VIBRATION-ASSISTED TUNNELLING IN A COLD SOLID

A proton bound to one atom of a solid can move to a neighbouring atom by tunnelling through the barrier between them. If the tunnelling amplitude falls exponentially with the distance between the two atoms, the vibration of that distance changes the rate. We derive the rate constant of this process, show that it has a plateau at low temperature and a logarithm linear in temperature at high temperature, and evaluate it for a model hydrogen defect in a gate oxide.

1. Premises and conventions

T is the temperature, k_B is Boltzmann's constant and ħ is the reduced Planck constant. The rate constant k is the probability per unit time that a proton on the donor atom passes to the acceptor atom. It refers to the forward direction. The commutator of two operators is [X, Y] = XY − YX.

P1. Two states. The proton occupies the lowest level of the donor well (state D) or the lowest level of the acceptor well (state A). Higher levels and passage over the barrier are left out of the model. The ground state of the whole solid in A lies an energy ΔE below that in D.

P2. One harmonic mode sets the distance. The donor–acceptor distance is R = R₀ + q, where R₀ is its equilibrium value. The displacement q is a harmonic oscillator, called the gating mode, with effective mass M, angular frequency Ω and stiffness MΩ². The values of R₀, M and Ω are the same in D and A.

P3. Exponential coupling. The proton follows q instantly, and the matrix element that connects D and A is

J(q) = J₀ exp(−αq).   (1)

J₀ is an energy and α > 0 is an inverse length. Shortening the distance by 1/α multiplies J by e. No other lattice coordinate enters J.

P4. A bath takes up the energy. The remaining vibrations of the solid form a bath that is independent of the gating mode and has a continuous spectrum. Its states are |i⟩ when the proton is in D and |f⟩ when it is in A, with energies Eᵢ and E_f measured from the respective ground states. With Wᵢ the probability of the initial state i, and δ the Dirac delta function, define

ρ(E) = Σᵢ Wᵢ Σ_f |⟨f|i⟩|² δ(E − E_f + Eᵢ).   (2)

This is the density of final states, weighted by overlap, for leaving an energy E in the bath. It integrates to 1 because the states |f⟩ are complete. We take ρ to be independent of temperature in the range considered.

P5. Weak coupling and equilibrium. J is small compared with the energy width of ρ, and Fermi's golden rule applies. The gating mode relaxes in a time τ with 1/Ω ≪ τ ≪ 1/k̄. Here k̄ is the transfer rate out of a level of the mode, averaged over the levels in proportion to their contributions to k. The first inequality keeps the levels sharp. The second makes relaxation faster than transfer out of the levels that carry the rate, and the mode is taken to stay in thermal equilibrium.

P6. Slow mode. The energies that the gating mode exchanges during a transfer are so small on the scale of ρ that ρ can be replaced by the constant ρ₀ = ρ(ΔE). Section 7 turns this premise into an inequality and bounds its error.

2. From the golden rule to a thermal average

The gating mode has levels |n⟩ with energies (n + 1/2)ħΩ, where n = 0, 1, 2, … Introduce the abbreviations

Θ = ħΩ/k_B,   x = Θ/(2T),   z = exp(−2x).

Θ is the vibrational quantum expressed as a temperature. The Boltzmann probability of level n is pₙ = (1 − z)zⁿ. The thermal average of an operator X is ⟨X⟩ = Σₙ pₙ⟨n|X|n⟩ = Tr(PX), where P is the diagonal operator with entries pₙ.

Suppose the mode goes from level n to level m during the transfer. It absorbs the energy ε = (m − n)ħΩ, and energy conservation leaves ΔE − ε for the bath. By P3 the matrix element factors into a part for the mode and a bath overlap, and the bath sums give the function (2). The golden rule, summed over final states and averaged over initial ones, therefore reads

k_full = (2π/ħ) Σₙ pₙ Σₘ |⟨m|J(q)|n⟩|² ρ(ΔE − ε).   (3)

Under P6 the factor ρ becomes ρ₀ and leaves the sums. The levels |m⟩ are complete and J(q) is Hermitian, so

Σₘ ⟨n|J|m⟩⟨m|J|n⟩ = ⟨n|J²|n⟩.

The rate constant in the slow-mode limit is then

k = (2π/ħ)ρ₀⟨J²⟩ = k₀⟨exp(−2αq)⟩,   k₀ = (2π/ħ)J₀²ρ₀.   (4)

Here k₀ is the rate constant with the distance clamped at R₀, and by P4 it does not depend on T. Equation (4) says that k is the average of the clamped rates over the thermal distribution of distances. The exponent contains 2α because the rate goes as the square of the amplitude. Level n alone has the transfer rate kₙ = k₀⟨n|exp(−2αq)|n⟩ and contributes the fraction pₙkₙ/k of the total, so the average in P5 is k̄ = Σₙ pₙkₙ²/k.

3. Thermal averages of the gating mode

Write the displacement in terms of the lowering and raising operators a and a†:

q = q₀(a + a†),   q₀² = ħ/(2MΩ),   [a, a†] = 1.

They act as a|n⟩ = √n |n − 1⟩ and a†|n⟩ = √(n + 1) |n + 1⟩. The mean number of quanta follows from the geometric series:

n̄ = Σₙ n pₙ = z/(1 − z) = 1/[exp(Θ/T) − 1].

We shall need the combination

C = 2n̄ + 1 = (1 + z)/(1 − z) = coth x.   (5)

Step 1: two identities. Neighbouring probabilities differ by the factor z. Acting on any level |n⟩ therefore shows that aP = zPa and a†P = Pa†/z. A trace is unchanged when its factors are permuted cyclically, so for an operator X

⟨Xa⟩ = Tr(aPX) = z⟨aX⟩,   ⟨Xa†⟩ = Tr(a†PX) = ⟨a†X⟩/z.

Subtraction gives ⟨[a, X]⟩ = (1 − z)⟨aX⟩ and ⟨[X, a†]⟩ = (1/z − 1)⟨a†X⟩. Since 1/(1 − z) = n̄ + 1 and 1/(1/z − 1) = n̄, these become

⟨aX⟩ = (n̄ + 1)⟨[a, X]⟩,   ⟨a†X⟩ = n̄⟨[X, a†]⟩.   (6)

Step 2: the variance. The mean of q is zero, because a and a† have no diagonal elements. Put X = q in (6). Both commutators equal q₀, and so the variance σ² = ⟨q²⟩ is

σ² = q₀(⟨aq⟩ + ⟨a†q⟩) = q₀²C = (ħ/(2MΩ)) coth(ħΩ/(2k_BT)).   (7)

As T → 0 it tends to the zero-point value q₀². For small x, where coth x approaches 1/x, it approaches the equipartition value k_BT/(MΩ²).

Step 3: the average of an exponential. Let L = ua + va† with numbers u and v, and define g(λ) = ⟨exp(λL)⟩. The commutators [a, L] = v and [L, a†] = u are numbers. Applying them term by term to the power series of X = exp(λL) gives

[a, X] = λvX,   [X, a†] = λuX.

Now differentiate g and use (6):

dg/dλ = u⟨aX⟩ + v⟨a†X⟩ = λuv(n̄ + 1)g + λuv n̄ g = λuvC g.

The solution with g(0) = 1 is g = exp(λ²uvC/2). At λ = 1 this is

⟨exp(ua + va†)⟩ = exp(uvC/2).   (8)

The choice u = v = μq₀, for any real μ, yields

⟨exp(μq)⟩ = exp(μ²σ²/2).   (9)

The right side is the moment-generating function of a Gaussian with mean zero and variance σ². The displacement is thus Gaussian at every temperature, with the probability density

F(q) = exp(−q²/(2σ²))/√(2πσ²).

4. The rate constant

Set μ = −2α in (9) and insert the result in (4):

k = k₀ exp(2α²σ²) = k₀ exp[(ħα²/(MΩ)) coth(ħΩ/(2k_BT))].   (10)

This is the rate constant of vibration-assisted tunnelling. To shorten it, define a pure number s and an energy E_α:

s = α²q₀² = ħα²/(2MΩ),   E_α = sħΩ = ħ²α²/(2M).

Then

ln(k/k₀) = 2s coth x.   (11)

The number s compares the zero-point amplitude q₀ with the decay length 1/α. Since s > 0, k exceeds k₀ at every temperature: a compression gains more rate than an equal extension loses.

The distances at which transfer takes place follow from the integrand of (4), which is F(q) exp(−2αq). Completing the square in its exponent gives

−q²/(2σ²) − 2αq = −(q − q*)²/(2σ²) + 2α²σ²,   q* = −2ασ².   (12)

The last term of the identity reproduces (10). The first shows that the contributions to the rate form a Gaussian of standard deviation σ centred on the compressed displacement q*. The harmonic potential of P2 and the exponential law of P3 are therefore required to hold from several σ on the extended side of q = 0 to several σ beyond q* on the compressed side.

5. The plateau and the linear law

Low temperature. Insert coth x = 1 + 2n̄ in (11):

k = k_p exp(4s n̄),   k_p = k₀ exp(2s).   (13)

For k_BT ≪ ħΩ the occupation n̄ approaches exp(−Θ/T), which vanishes as T → 0. The rate constant levels off at the plateau value k_p. Zero-point motion alone places this plateau above the clamped rate by the factor exp(2s).

To mark the end of the plateau, choose a fractional rise η and set k = (1 + η)k_p. Equation (13) then requires n̄ = ln(1 + η)/(4s). Solving for the temperature gives

T_η = Θ/ln[1 + 4s/ln(1 + η)].   (14)

High temperature. Use the partial-fraction expansion

coth x = 1/x + Σⱼ 2x/(x² + j²π²),   j = 1, 2, 3, …

Every term of the sum is positive and smaller than 2x/(j²π²). With Σⱼ 1/j² = π²/6, the sum lies between 0 and x/3, and it approaches x/3 for small x. Multiply by 2s and insert x = Θ/(2T):

ln(k/k₀) = T/T₀ + r,   0 < r < sΘ/(3T),   (15)

T₀ = Θ/(4s) = MΩ²/(2α²k_B).

For k_BT ≫ ħΩ the remainder r falls off as 1/T, and ln k becomes linear in T. In this limit each rise of temperature by T₀ multiplies the rate by e. The slope 1/T₀ depends on the mode through its stiffness MΩ², so a softer mode gives a steeper line.

The straight line T/T₀ reaches the plateau level 2s at

T_c = 2sT₀ = Θ/2.   (16)

This crossover temperature is fixed by the frequency of the mode and does not contain α.

6. The apparent activation energy

An Arrhenius plot shows ln k against 1/T. Its local slope defines the apparent activation energy:

E_a = −k_B d(ln k)/d(1/T) = k_BT² d(ln k)/dT.

Differentiate (11), using d(coth x)/dx = −1/sinh²x and dx/dT = −x/T:

E_a = 2s x k_BT/sinh²x.

Since 2x k_BT = ħΩ and sħΩ = E_α,

E_a = E_α/sinh²(ħΩ/(2k_BT)).   (17)

At low temperature sinh²x approaches exp(2x)/4. Then E_a approaches 4E_α exp(−Θ/T) and vanishes as T → 0. At high temperature the expansion 1/sinh²x = 1/x² − 1/3 + O(x²) gives

E_a = 2α²(k_BT)²/(MΩ²) − E_α/3 + O(1/T²).   (18)

The leading term equals k_BT²/T₀, so the apparent activation energy grows as T².

Equation (12) explains this growth. At high temperature σ² approaches k_BT/(MΩ²), so the favoured displacement is q* = −2αk_BT/(MΩ²), proportional to T. The elastic energy stored at that displacement is

(1/2)MΩ²(q*)² = 2α²(k_BT)²/(MΩ²),

which is the leading term of (18). In this limit the Arrhenius slope measures the work of pushing donor and acceptor together to the favoured distance, and that distance shortens as the solid warms.

There is a consequence for extrapolation. The Arrhenius line that matches the value and the slope of ln k at a reference temperature T_r is

k_Arr(T) = k(T_r) exp[−(E_a(T_r)/k_B)(1/T − 1/T_r)].   (19)

By (17), E_a increases with T. The slope −E_a/k_B of the Arrhenius plot therefore increases with 1/T, which makes the plot convex. A convex curve lies above its tangents, so (19) underestimates the rate constant (10) at every temperature other than T_r.

7. How slow the mode must be

To test P6 we need the distribution of the energy ε taken by the mode. Let B = exp(−αq) = exp[−√s (a + a†)]. In (4) the transition from n to m carries the normalised weight

wₘₙ = pₙ|⟨m|B|n⟩|²/⟨B²⟩.

Averages with these weights are written ⟨…⟩_w. Their moments follow from a generating function of a real variable θ. With the number operator N = a†a,

G(θ) = Σₙ Σₘ pₙ|⟨m|B|n⟩|² exp[θ(m − n)] = ⟨exp(−θN) B exp(θN) B⟩.

Acting on a level |n⟩ shows that exp(−θN) a exp(θN) = exp(θ)a. In the same way a† acquires the factor exp(−θ). The operator being averaged is therefore exp(L₁)exp(L₂), with

L₁ = −√s [exp(θ)a + exp(−θ)a†],   L₂ = −√s (a + a†).

The commutator [L₁, L₂] = 2s sinh θ is a number. In that case the Baker–Campbell–Hausdorff formula gives

exp(L₁)exp(L₂) = exp(L₁ + L₂) exp(s sinh θ).

The sum L₁ + L₂ has the form required by (8), with uv = s[1 + exp(θ)][1 + exp(−θ)] = 2s(1 + cosh θ). Hence

ln G(θ) = sC(1 + cosh θ) + s sinh θ.   (20)

At θ = 0 this equals 2sC, in agreement with (11). The first and second derivatives of ln G at θ = 0 are the mean and the variance of m − n. They are s and sC. Converting to energies,

⟨ε⟩_w = E_α,   ⟨ε²⟩_w = E_α² + E_α ħΩ C.   (21)

Now take a definite bath spectrum, a Gaussian of standard deviation Γ centred on the released energy:

ρ(E) = ρ₀ exp[−(E − ΔE)²/(2Γ²)],   ρ₀ = 1/(Γ√(2π)).   (22)

Dividing (3) by (4) gives k_full/k = ⟨exp(−ε²/(2Γ²))⟩_w. For y ≥ 0 the exponential obeys 1 − y ≤ exp(−y) ≤ 1. Averaging this inequality and using (21),

1 − χ ≤ k_full/k ≤ 1,   χ = (E_α² + E_α ħΩ C)/(2Γ²).   (23)

For this spectrum, P6 is met when χ ≪ 1, and the fraction by which k_full falls short of k is at most χ.

The two terms of χ give two conditions. The first is E_α ≪ Γ. The second term can be rewritten with (7) as (1/2)(αΩσħ/Γ)². Here Ωσ is the root-mean-square velocity of the oscillator, whose mean kinetic and potential energies are equal, and ħ/Γ is the time scale set by the bath spectrum. The second condition is that, during that time, the mode moves much less than the decay length 1/α.

The value of the rate constant (10) thus holds to within the fraction χ for the spectrum (22), under P1 to P5 and with P2 and P3 extending over the displacements identified in Section 4.

8. Numerical illustration: a model hydrogen defect in a gate oxide

Consider a proton that passes from one oxygen atom to a more strongly binding neighbour in a cold gate oxide. All the following parameters are assumed, and the results belong to this model defect:

Effective mass of the gating mode: M = 100 amu
Vibrational quantum: ħΩ = 10 meV
Decay constant of the coupling: α = 20 Å⁻¹
Coupling at the equilibrium distance: J₀ = 1.0 × 10⁻⁷ eV
Width of the bath spectrum (22): Γ = 150 meV
Relaxation time of the mode: τ = 10 ps

The mode has Ω = 1.52 × 10¹³ s⁻¹, Θ = 116 K and a stiffness of 38.3 N/m. Its zero-point amplitude is q₀ = 0.0457 Å, which gives s = 0.836 and E_α = 8.36 meV.

Equation (22) gives ρ₀ = 2.66 eV⁻¹, and (4) gives the clamped rate constant k₀ = 254 s⁻¹. Zero-point motion multiplies it by 5.32, so the plateau lies at k_p = 1350 s⁻¹. Equations (7), (12), (10) and (17) then give:

T (K) | σ (Å) | −q* (Å) | k (s⁻¹) | E_a (meV)
10 | 0.0457 | 0.0836 | 1350 | 3.05 × 10⁻⁴
20 | 0.0459 | 0.0841 | 1370 | 0.102
50 | 0.0504 | 0.102 | 1950 | 4.04
100 | 0.0632 | 0.160 | 6220 | 22.2
150 | 0.0753 | 0.227 | 2.37 × 10⁴ | 53.2
200 | 0.0861 | 0.296 | 9.50 × 10⁴ | 96.6

The inequalities of P5 and P6 are checked at 200 K, because k̄, J(q*) and χ are largest in that row of the table. There J(q*)/Γ = 2.5 × 10⁻⁴ and k̄τ = 0.0098, both far below 1, while Ωτ = 152 is far above 1. The slowness parameter is χ = 0.81 %. By (23), the tabulated rate constants agree with the full sum (3) to better than 1 %.

The plateau shows in the first two rows: going from 10 K to 20 K raises k by 1.0 %. By (14), the rise above k_p reaches 10 % at 32.4 K. The crossover (16) lies at 58.0 K.

The linear law has T₀ = 34.7 K. From 100 K to 150 K, ln k rises by 1.34, and from 150 K to 200 K it rises by 1.39. These steps approach the value 1.44 given by the slope 1/T₀. At 200 K the T² term of (18) is 99.3 meV. Subtracting E_α/3 leaves 96.5 meV, to be compared with 96.6 meV from (17).

The plot below shows the rate constant (10) of the model defect, with s = 0.836 and Θ = 116 K, on a logarithmic axis against temperature. The curve starts on the plateau k_p = 1350 s⁻¹ and, as the solid warms, approaches the linear law k₀ exp(T/T₀) from above, the gap being the remainder r of (15). The two straight lines cross at T_c = 58.0 K, and the curve bends smoothly from one to the other around that temperature.

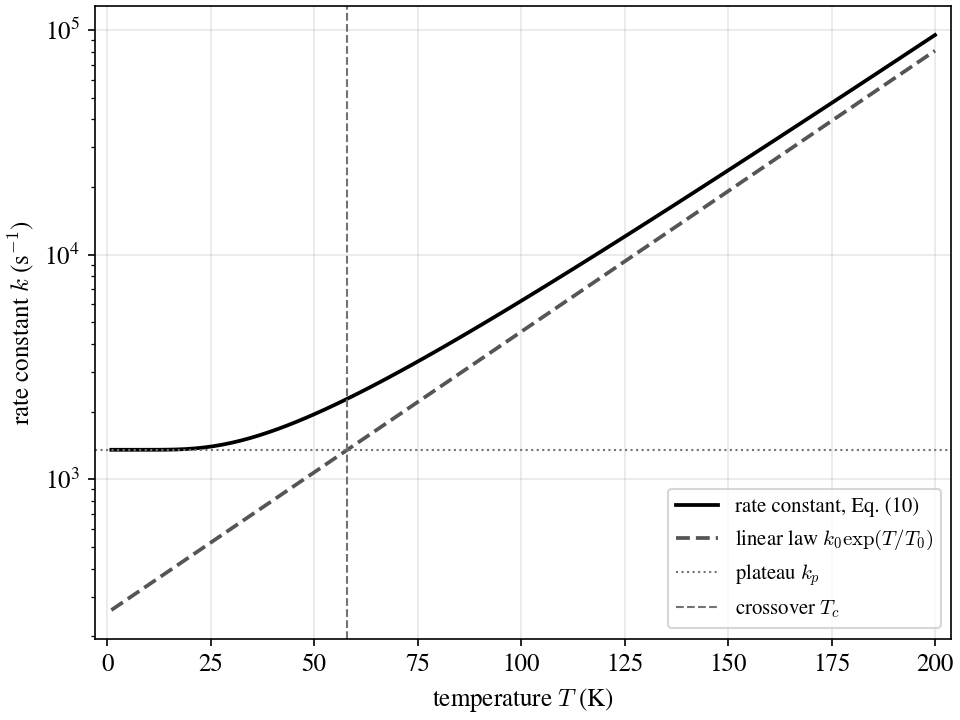

Finally, draw the Arrhenius line (19) at T_r = 200 K and extend it to 50 K. It predicts k_Arr = 0.00474 s⁻¹, a mean waiting time of 211 s before the proton moves. Equation (10) gives a mean waiting time of 0.514 ms. At 50 K the model defect reacts faster than the Arrhenius extrapolation predicts by a factor of 4.1 × 10⁵.